# Thermal loss of magnetisation in an ultrathin film: a logarithm in place of Bloch's $T^{3/2}$

In a magnetic film thin enough to freeze out all spin-wave modes that vary across its thickness, the thermally excited magnons form a two-dimensional gas. Their number per area is

$$n=-\frac{k_BT}{4\pi D}\,\ln\!\left[1-e^{-\Delta/k_BT}\right],$$

and the magnetisation falls by

$$M_s(0)-M_s(T)=\frac{g\mu_B\,n}{t}.$$

Here $t$ is the film thickness, $\Delta$ the magnon gap, $D$ the spin-wave stiffness and $g$ the g-factor. The derivation starts from the magnetic energy of the film, obtains $\Delta$ and $D$, counts the magnons, and recovers Bloch's law in the thick-film limit.

## Premises and conventions

The film lies in the $xy$ plane between $z=0$ and $z=t$. Its magnetisation is $M_0\mathbf m$, with $|\mathbf m|=1$ and $M_0=M_s(0)$. SI units are used, and $B$ is an applied flux density along $+z$.

1. The energy per volume is
$$w=A|\nabla\mathbf m|^2-K m_z^2-M_0Bm_z .$$
$A$ is the exchange stiffness. $K=K_u-\mu_0M_0^2/2$ is the effective perpendicular anisotropy: the uniaxial part $K_u$, averaged over the thickness, minus the demagnetising part of a thin film. Dipolar fields that depend on the wavevector are left out.
2. The ground state is $\mathbf m=+\hat z$, which requires $B+B_K>0$ with the anisotropy field $B_K=\frac{2}{M_0}K$.
3. There is no separate surface energy, so $\partial\mathbf m/\partial z=0$ at both faces.
4. The magnons are independent bosons whose number is not conserved. Their energies are measured from the aligned state.
5. $A$, $K$ and $M_0$ keep their zero-temperature values, and the quadratic dispersion derived below is used for all wavevectors.

## Step 1: the magnon energy

The effective field is the negative variational derivative of the energy divided by $M_0$:

$$\mathbf B_{\rm eff}=\frac{2}{M_0}A\nabla^2\mathbf m+\left(B_Km_z+B\right)\hat z .$$

Without damping, the magnetisation obeys

$$\frac{\partial\mathbf m}{\partial\tau}=-\gamma\,\mathbf m\times\mathbf B_{\rm eff},\qquad \gamma=\frac{g\mu_B}{\hbar}>0,$$

where $\tau$ is time. For a small deviation from $+\hat z$, the components $m_x$ and $m_y$ are of first order, while $m_z=1$ up to second order. Define the linear operator

$$\mathcal L=B+B_K-\frac{2}{M_0}A\nabla^2 .$$

Writing out the cross product and keeping first-order terms gives

$$\frac{\partial m_x}{\partial\tau}=-\gamma\mathcal L m_y,\qquad \frac{\partial m_y}{\partial\tau}=+\gamma\mathcal L m_x .$$

Add $i$ times the second equation to the first. With $\psi=m_x+im_y$, the pair becomes a single equation:

$$\frac{\partial\psi}{\partial\tau}=i\gamma\mathcal L\psi .$$

The solutions that satisfy premise 3 are

$$\psi\propto e^{i(k_xx+k_yy)}\cos\!\left(\frac{p\pi z}{t}\right)e^{i\omega\tau},\qquad p=0,1,2,\dots$$

On such a function, $-\nabla^2$ gives $k^2+(p\pi/t)^2$, with $k^2=k_x^2+k_y^2$. The quantum of a mode has energy $\hbar\omega$, and $\hbar\gamma=g\mu_B$. Therefore

$$E_p(k)=\Delta+D\left(\frac{p\pi}{t}\right)^2+Dk^2,$$

$$\Delta=g\mu_B\left(B+B_K\right),\qquad D=\frac{2}{M_0}g\mu_BA.$$

The lowest thickness mode, $p=0$, is uniform across the film and has $E_0=\Delta+Dk^2$. The next mode lies higher by $D\pi^2/t^2$, a spacing that grows as the film is thinned.

## Step 2: the moment removed by one magnon

Let the film have area $S$. The aligned state has energy $-M_0BSt$ plus a constant independent of $B$. By premise 4, the free energy is

$$F=-M_0BSt+\text{const}+k_BT\sum_{p,\mathbf k}\ln\!\left[1-e^{-E_p(k)/k_BT}\right].$$

The mean moment along $z$ is $-\partial F/\partial B$, taken at constant temperature. The field enters each magnon energy through the gap, so $\partial E_p/\partial B=g\mu_B$. Differentiating the logarithm gives

$$\frac{\partial}{\partial B}\,k_BT\ln\!\left[1-e^{-E_p/k_BT}\right]=\frac{g\mu_B}{e^{E_p/k_BT}-1}.$$

The fraction without its numerator $g\mu_B$ is the Bose occupation of the mode. Each magnon therefore removes a moment $g\mu_B$. Dividing the total moment by the volume $St$ yields

$$M_s(0)-M_s(T)=\frac{g\mu_B}{t}\sum_{p=0}^{\infty}n_p,$$

where $n_p$ is the number of magnons per area in thickness mode $p$.

## Step 3: counting the magnons

For a large area with periodic in-plane boundaries, each allowed wavevector occupies $(2\pi)^2/S$ in the $k_xk_y$ plane. The sum over wavevectors becomes an integral, and for $p=0$

$$n_0=\int\frac{d^2k}{(2\pi)^2}\,\frac{1}{e^{(\Delta+Dk^2)/k_BT}-1}
=\frac{1}{2\pi}\int_0^\infty\frac{k\,dk}{e^{(\Delta+Dk^2)/k_BT}-1}.$$

Substitute $u=(\Delta+Dk^2)/k_BT$. Then $k\,dk=\frac12(k_BT/D)\,du$, and the lower limit becomes $\Delta/k_BT$:

$$n_0=\frac{k_BT}{4\pi D}\int_{\Delta/k_BT}^{\infty}\frac{du}{e^u-1}.$$

The integrand has an elementary antiderivative, because

$$\frac{1}{e^u-1}=\frac{e^{-u}}{1-e^{-u}}=\frac{d}{du}\ln(1-e^{-u}).$$

This logarithm vanishes at the upper limit. The lower limit gives

$$n_0=-\frac{k_BT}{4\pi D}\ln\!\left[1-e^{-\Delta/k_BT}\right].$$

When the $p=0$ mode alone is thermally occupied, $n=n_0$, and the loss of magnetisation is

$$\boxed{M_s(0)-M_s(T)=-\frac{g\mu_B k_BT}{4\pi D\,t}\ln\!\left[1-e^{-\Delta/k_BT}\right]}$$

At fixed $\Delta$ and $D$, the moment lost per area, $g\mu_Bn_0$, does not depend on thickness. The loss of magnetisation, which is a moment per volume, varies as $1/t$.

## Step 4: the condition for one thickness mode

The integral for a higher mode differs from that for $p=0$ by a larger gap. Hence

$$n_p=-\frac{k_BT}{4\pi D}\ln\!\left[1-e^{-(\Delta+Dp^2\pi^2/t^2)/k_BT}\right].$$

Since $-\ln(1-y)/y\to1$ as $y\to0$, the occupation of a higher mode is exponentially small when its energy greatly exceeds $k_BT$. The condition for dropping all $p\ge1$ is therefore that $\sum_{p\ge1}n_p$ be much smaller than $n_0$. It is met when

$$\frac{D\pi^2}{t^2}\gg k_BT\qquad\text{and}\qquad \Delta\lesssim k_BT .$$

The formula for $n_p$ gives the omitted contribution directly, so the condition can be checked for any chosen film.

## Step 5: recovery of Bloch's law

For a thick film, the values $q=p\pi/t$ are spaced by $\pi/t$. The sum over modes divided by $t$ then becomes an integral:

$$\frac1t\sum_{p=0}^{\infty}n_p\;\longrightarrow\;-\frac{k_BT}{4\pi D}\,\frac1\pi\int_0^\infty dq\,\ln\!\left[1-e^{-(\Delta+Dq^2)/k_BT}\right].$$

Expand the logarithm with $-\ln(1-y)=\sum_{j\ge1}y^j/j$. Each term contains the Gaussian integral

$$\int_0^\infty e^{-jDq^2/k_BT}\,dq=\frac12\sqrt{\frac{\pi k_BT}{jD}} .$$

Collecting the factors gives the magnon number per volume:

$$n_{\rm bulk}=\left(\frac{k_BT}{4\pi D}\right)^{3/2}\sum_{j=1}^{\infty}\frac{e^{-j\Delta/k_BT}}{j^{3/2}} .$$

As $\Delta\to0$, the sum tends to $\zeta(3/2)$, and

$$M_s(0)-M_s(T)=g\mu_B\,\zeta(3/2)\left(\frac{k_BT}{4\pi D}\right)^{3/2}.$$

This is Bloch's $T^{3/2}$ law. The two laws are thus opposite limits of the same mode sum: the logarithm keeps one term, and Bloch's law turns all terms into an integral.

## Step 6: what the gap does to the temperature dependence

Write $x=\Delta/k_BT$ and $\ell(x)=-\ln(1-e^{-x})$, so that $n_0=k_BT\,\ell(x)/(4\pi D)$.

**Small gap.** Because $(1-e^{-x})/x\to1$ as $x\to0$, the leading behaviour is

$$n_0\simeq\frac{k_BT}{4\pi D}\ln\frac{k_BT}{\Delta}.$$

At fixed $T>0$ this grows without bound as $\Delta\to0$. The gapless bulk expression stays finite, whereas the single-mode film needs a gap to keep its magnon number finite.

**Gap far above $k_BT$.** Here $\ell(x)\simeq e^{-x}$, and

$$n_0\simeq\frac{k_BT}{4\pi D}e^{-\Delta/k_BT}.$$

**Local exponent.** The quantity to compare with Bloch's exponent $3/2$ is $s=d\ln n_0/d\ln T$. From $d\ell/dx=-1/(e^x-1)$ and $dx/d\ln T=-x$,

$$s=1+\frac{x}{(e^x-1)\,\ell(x)} .$$

The exponent depends on temperature through $x$. It tends to 1 as $x\to0$, because $x/(e^x-1)\to1$ while $\ell$ diverges.

## Numerical illustration: a model of ultrathin cobalt on platinum

Consider a model perpendicular film of the cobalt-on-platinum kind, with thickness 0.8 nm and no applied field. The platinum acts through the anisotropy $K$ alone. The assumed parameters are:

- g-factor $g$ = 2
- zero-temperature magnetisation $M_0$ = 1.4 × 10⁶ A/m
- exchange stiffness $A$ = 2 × 10⁻¹¹ J/m
- effective anisotropy $K$ = 10⁶ J/m³

The results below belong to this model, not to a measured stack.

These parameters give an anisotropy field $B_K$ of 1.43 T, a gap $\Delta$ of 0.165 meV and a stiffness $D$ of 3.31 meV nm². The second thickness mode lies 51.0 meV above the first. The table evaluates the film at two temperatures. Its higher-mode row sums $p=1$ to $6$ from Step 4.

| Quantity | 77 K | 300 K |
|---|---:|---:|
| $k_BT$ (meV) | 6.64 | 25.9 |
| $n_0$ (nm⁻²) | 0.591 | 3.14 |
| Loss from the logarithmic law (A/m) | 1.37 × 10⁴ | 7.29 × 10⁴ |
| Same loss relative to $M_0$ (%) | 0.979 | 5.21 |
| Higher modes relative to $n_0$ (%) | 0.0121 | 2.95 |
| Local exponent $s$ | 1.27 | 1.20 |

The higher modes add 0.0121 % of $n_0$ at 77 K and 2.95 % at 300 K, so the single-mode formula describes this model to that accuracy. The local exponent is below $3/2$ in both columns.

The difference matters when a low-temperature reading is extrapolated. Scaling the loss at 77 K by $T^{3/2}$ predicts 1.05 × 10⁵ A/m at 300 K. The model gives 7.50 × 10⁴ A/m with the higher modes included, so the Bloch extrapolation overestimates the loss.

The plot below shows the loss against temperature for the model film, with the thickness fixed at 0.8 nm and the gap at 0.165 meV, together with the $T^{3/2}$ curve matched to the logarithmic law at 77 K. Above the matching temperature the Bloch curve pulls steadily away from the film's loss, while the higher modes lift the logarithmic law only slightly, towards the warm end.

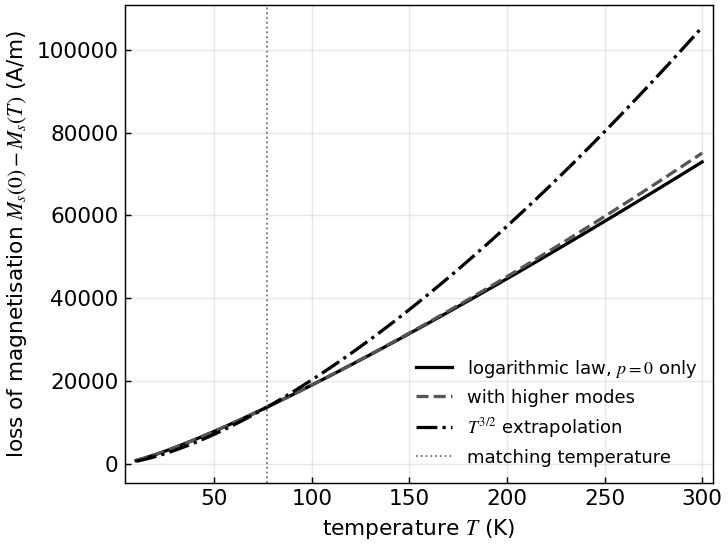

The gap enters through the logarithm. If $K$ were smaller by a factor of 10 at the same $A$, $M_0$ and $t$, the single-mode loss at 300 K would rise from 7.29 × 10⁴ A/m to 1.06 × 10⁵ A/m. Dividing the gap by 10 thus multiplies the loss by 1.45 in this model.